\section*{Stability thresholds of a perpendicular CoFeB cell: solution key}

\subsection*{Problem}

A model CoFeB cell is a disc of diameter $40$ nm and thickness $1.5$ nm with an assumed magnetisation $M_s=1000$ kA/m. It is a single macrospin with an easy axis along $z$, free of thermal noise. A uniform disturbance field $B$ acts along $z$, together with an unknown constant stray field $B_s$ along the same axis. Fields are flux densities, $B=\mu_0H$. Positive current favours $-z$.

The threshold $I_+$ is the current at which the up state ($+z$) loses stability as the current is raised. The threshold $I_-$ is the current at which the down state ($-z$) loses stability as the current is lowered. The following values were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{rrr}
$B$ (mT) & $I_+$ ($\mu$A) & $I_-$ ($\mu$A)\\ \hline
$-80$ & $26.8$ & $-42.5$\\
$-40$ & $30.9$ & $-37.4$\\
$0$ & $35.9$ & $-33.1$\\
$40$ & $40.6$ & $-28.1$\\
$80$ & $44.8$ & $-24.0$
\end{tabular}
\end{center}

The errors of the ten currents are independent, with zero mean and standard deviation $\sigma=0.3$ $\mu$A, rounding included. The fields and the dimensions of the disc are taken as free of error.

\begin{enumerate}
\item[(a)] Derive the stability diagram in field and current.
\item[(b)] Infer the critical current $I_{c0}$ at zero total field, the anisotropy field $B_K$, the stray field $B_s$ and the ratio $\alpha/\eta$ of damping to spin-transfer efficiency. Test whether the efficiency is the same in both states.
\item[(c)] Derive the standard errors of the inferred parameters.
\item[(d)] Find the largest $D$ such that both states are stable for every disturbance field with $|B|<D$ at a steady read current $I_r=10$ $\mu$A. Give its standard error.
\end{enumerate}

\subsection*{(a) Stability diagram [6 marks]}

Let $\mathbf m$ be the unit magnetisation, $\mu=M_sV$ the moment of the disc of volume $V$, $\gamma>0$ the gyromagnetic ratio and $e>0$ the elementary charge. The effective field is $(B+B_s+B_Km_z)\hat{\mathbf z}$, where $B_K>0$ includes the demagnetising field. With constant efficiency $\eta>0$ and damping $\alpha>0$, the equation of motion is
\begin{equation}
\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad
\mathbf T=-\gamma(B+B_s+B_Km_z)\,\mathbf m\times\hat{\mathbf z}
+\gamma B_I\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),
\label{eq:llg}
\end{equation}
with the torque field
\begin{equation}
B_I=\frac{\eta\hbar I}{2e\mu}.
\label{eq:bi}
\end{equation}
The $z$ component of $\mathbf m\times(\mathbf m\times\hat{\mathbf z})$ is $m_z^2-1\le0$, so positive $I$ drives the moment towards $-z$, as stated.

Since $\mathbf m\cdot\dot{\mathbf m}=0$, taking the cross product of (\ref{eq:llg}) with $\mathbf m$ gives $\mathbf m\times\dot{\mathbf m}=\mathbf m\times\mathbf T-\alpha\dot{\mathbf m}$. Inserting this back,
\begin{equation}
(1+\alpha^2)\,\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\mathbf T .
\end{equation}
The terms along $\mathbf m\times\hat{\mathbf z}$ have no $z$ component, which leaves
\begin{equation}
\dot m_z=\frac{\gamma(1-m_z^2)}{1+\alpha^2}
\left[\alpha(B+B_s+B_Km_z)-B_I\right].
\label{eq:mz}
\end{equation}

Define
\begin{equation}
I_{c0}=\frac{2e\mu}{\hbar}\,\frac{\alpha}{\eta}\,B_K,\qquad
i=\frac{I}{I_{c0}},\qquad h=\frac{B+B_s}{B_K}.
\label{eq:ic}
\end{equation}
Then $B_I=\alpha B_Ki$. Put $m_z=1-\delta$ near the up state and $m_z=-1+\delta$ near the down state, with small $\delta>0$. To first order in $\delta$,
\begin{equation}
\dot\delta_{\rm up}=-\frac{2\alpha\gamma B_K}{1+\alpha^2}(1+h-i)\,\delta,\qquad
\dot\delta_{\rm down}=-\frac{2\alpha\gamma B_K}{1+\alpha^2}(i-h+1)\,\delta .
\end{equation}
The up state is stable for $i<1+h$ and the down state for $i>h-1$. Both are stable in the strip $|i-h|<1$. Above the strip the down state alone is stable, and below it the up state alone.

\subsection*{(b) Inference of the parameters [6 marks]}

In laboratory variables the two edges of the strip are parallel lines,
\begin{equation}
I_\pm=\pm I_{c0}+b+sB,\qquad s=\frac{I_{c0}}{B_K},\qquad b=sB_s .
\label{eq:edges}
\end{equation}
For each field $B_j$ form the half-sum $u_j=(I_{+,j}+I_{-,j})/2$ and the half-difference $w_j=(I_{+,j}-I_{-,j})/2$. The sum of squared residuals separates:
\begin{equation}
S=2\sum_j(u_j-b-sB_j)^2+2\sum_j(w_j-I_{c0})^2 .
\label{eq:S}
\end{equation}

\begin{center}
\begin{tabular}{rrr}
$B_j$ (mT) & $u_j$ ($\mu$A) & $w_j$ ($\mu$A)\\ \hline
$-80$ & $-7.85$ & $34.65$\\
$-40$ & $-3.25$ & $34.15$\\
$0$ & $1.40$ & $34.50$\\
$40$ & $6.25$ & $34.35$\\
$80$ & $10.40$ & $34.40$
\end{tabular}
\end{center}

The fields sum to zero, so minimising $S$ over $N=5$ fields gives
\begin{equation}
I_{c0}=\frac1N\sum_jw_j,\qquad b=\frac1N\sum_ju_j,\qquad
s=\frac{\sum_jB_ju_j}{\sum_jB_j^2}.
\label{eq:fit}
\end{equation}
The values are $I_{c0}=34.41$ $\mu$A, $b=1.39$ $\mu$A and $s=0.1150$ $\mu$A/mT. From (\ref{eq:edges}),
\begin{equation}
B_K=\frac{I_{c0}}{s}=299.2\ \mathrm{mT},\qquad
B_s=\frac bs=12.1\ \mathrm{mT}.
\end{equation}
The moment of the disc is $\mu=1.88$ A\,nm$^2$. Combining (\ref{eq:ic}) with $s=I_{c0}/B_K$,
\begin{equation}
\frac\alpha\eta=\frac{\hbar s}{2e\mu}=0.0201.
\label{eq:kap}
\end{equation}
This value rests on the assumed $M_s$. The thresholds contain $\alpha$ and $\eta$ through their ratio, so these data do not separate the two.

\paragraph{Test of equal efficiency.} Suppose the efficiency were $\eta_+$ in the up state and $\eta_-$ in the down state. Linearising (\ref{eq:mz}) at each pole with its own efficiency gives edges of slopes $s_\pm=2e\mu\alpha/(\hbar\eta_\pm)$. The half-differences would then depend on field with slope
\begin{equation}
t=\frac{s_+-s_-}{2},\qquad\mbox{estimated by}\qquad
t=\frac{\sum_jB_jw_j}{\sum_jB_j^2}.
\end{equation}
The data give $t=-0.750$ nA/mT. Its standard error equals that of $s$, found in (c) to be $1.68$ nA/mT. The estimate lies within one standard error of zero, so the data are consistent with equal efficiencies.

The scatter supplies a second test. With ten readings and three fitted parameters, the expected value of $S/\sigma^2$ is 7. The data give $5.42$, which is below this expectation.

\subsection*{(c) Errors of the parameters [5 marks]}

The errors of $I_+$ and $I_-$ are independent and have equal variance. Hence
\begin{equation}
\mathrm{var}\,u_j=\mathrm{var}\,w_j=\frac{\sigma^2}{2},\qquad
\mathrm{cov}(u_j,w_j)=\frac{\sigma^2-\sigma^2}{4}=0 .
\end{equation}
So $I_{c0}$ is uncorrelated with $b$ and $s$. Because $\sum_jB_j=0$, $b$ and $s$ are uncorrelated too. From (\ref{eq:fit}),
\begin{equation}
\sigma_{I_{c0}}=\sigma_b=\frac{\sigma}{\sqrt{2N}}=0.0949\ \mu\mathrm A,\qquad
\sigma_s=\frac{\sigma}{\sqrt{2\sum_jB_j^2}}.
\label{eq:sig}
\end{equation}
To first order in the errors, $\delta B_K/B_K=\delta I_{c0}/I_{c0}-\delta s/s$ and $\delta B_s=(\delta b-B_s\,\delta s)/s$. Squaring and averaging,
\begin{equation}
\sigma_{B_K}=B_K\sqrt{\frac{\sigma_{I_{c0}}^2}{I_{c0}^2}+\frac{\sigma_s^2}{s^2}},\qquad
\sigma_{B_s}=\frac1s\sqrt{\sigma_b^2+B_s^2\sigma_s^2},\qquad
\sigma_{\alpha/\eta}=\frac\alpha\eta\,\frac{\sigma_s}{s}.
\end{equation}

\begin{center}
\begin{tabular}{lrr}
Parameter & Value & Standard error\\ \hline
$I_{c0}$ ($\mu$A) & $34.41$ & $0.09$\\
$B_K$ (mT) & $299.2$ & $4.4$\\
$B_s$ (mT) & $12.1$ & $0.8$\\
$\alpha/\eta$ & $0.0201$ & $0.0003$
\end{tabular}
\end{center}

The relative error of $s$ is more than four times that of $I_{c0}$, so the slope dominates the error of $B_K$. By (\ref{eq:sig}), doubling every applied field at the same $\sigma$ halves $\sigma_s$. For $B_s$ the larger contribution comes from $b$, which is improved by more readings.

\paragraph{Systematic errors.} These follow from the same formulas.
\begin{itemize}
\item A common scale factor on all recorded currents multiplies $I_{c0}$, $b$ and $s$ alike. It cancels in $B_K$ and $B_s$ but multiplies $\alpha/\eta$.
\item A common scale factor on all recorded fields divides $s$. It therefore multiplies $B_K$ and $B_s$ and divides $\alpha/\eta$.
\item A zero offset $\Delta I$ of the current scale shifts $b$ by $\Delta I$ and leaves $I_{c0}$ and $s$ unchanged. It mimics a stray field $\Delta I/s$. An assumed offset of $0.2$ $\mu$A shifts $B_s$ by $1.74$ mT, more than its standard error.
\end{itemize}

\subsection*{(d) Tolerated disturbance field [3 marks]}

At the read current, stability of the up state requires $I_r<I_{c0}+b+sB$, and stability of the down state requires $I_r>-I_{c0}+b+sB$. Both hold for
\begin{equation}
-\frac{I_{c0}+b-I_r}{s}<B<\frac{I_{c0}-b+I_r}{s}.
\end{equation}
Here $I_r>b$, so the negative edge lies nearer to zero and the up state sets the tolerance:
\begin{equation}
D=\frac{I_{c0}+b-I_r}{s}=224\ \mathrm{mT}.
\end{equation}
The difference $I_r-b$ exceeds ten times $\sigma_b$, so an error of one $\sigma_b$ does not change which edge is nearer.

The ten tabulated thresholds are compared with the fitted edges $I_\pm=\pm I_{c0}+b+sB$ in the plot of current against disturbance field, and they lie close to these lines. Both states are stable between the edges, which are extrapolated beyond the data at $|B|\le80$ mT. Along the read current $I_r=10$ $\mu$A, the strip ends at $B=-D$ on the negative side but extends past $B=+D$ on the positive side.

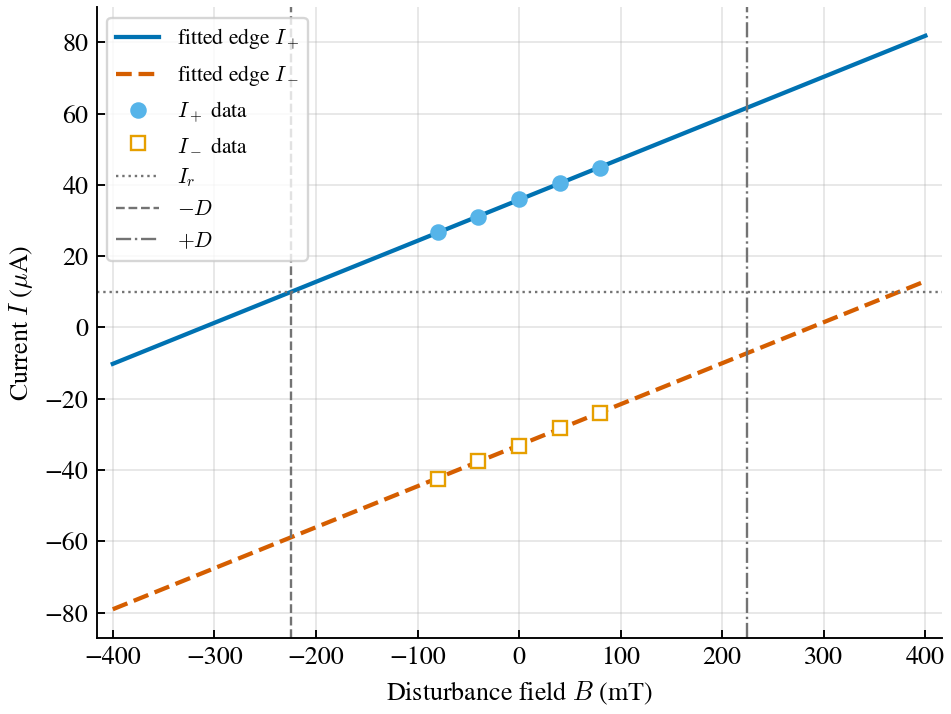

The inferred $B_K$ and $B_s$ share the error of $s$ and are correlated. The error of $D$ is therefore derived from the uncorrelated quantities $I_{c0}$, $b$ and $s$. With $I_r$ known without error, $\delta D=(\delta I_{c0}+\delta b-D\,\delta s)/s$, and
\begin{equation}
\sigma_D=\frac1s\sqrt{\sigma_{I_{c0}}^2+\sigma_b^2+D^2\sigma_s^2}
=3.47\ \mathrm{mT}.
\end{equation}
Within the macrospin model without thermal noise, both states of the cell are stable at this read current for every steady disturbance field along $z$ with $|B|<D$, where $D=(224.3\pm3.5)$ mT.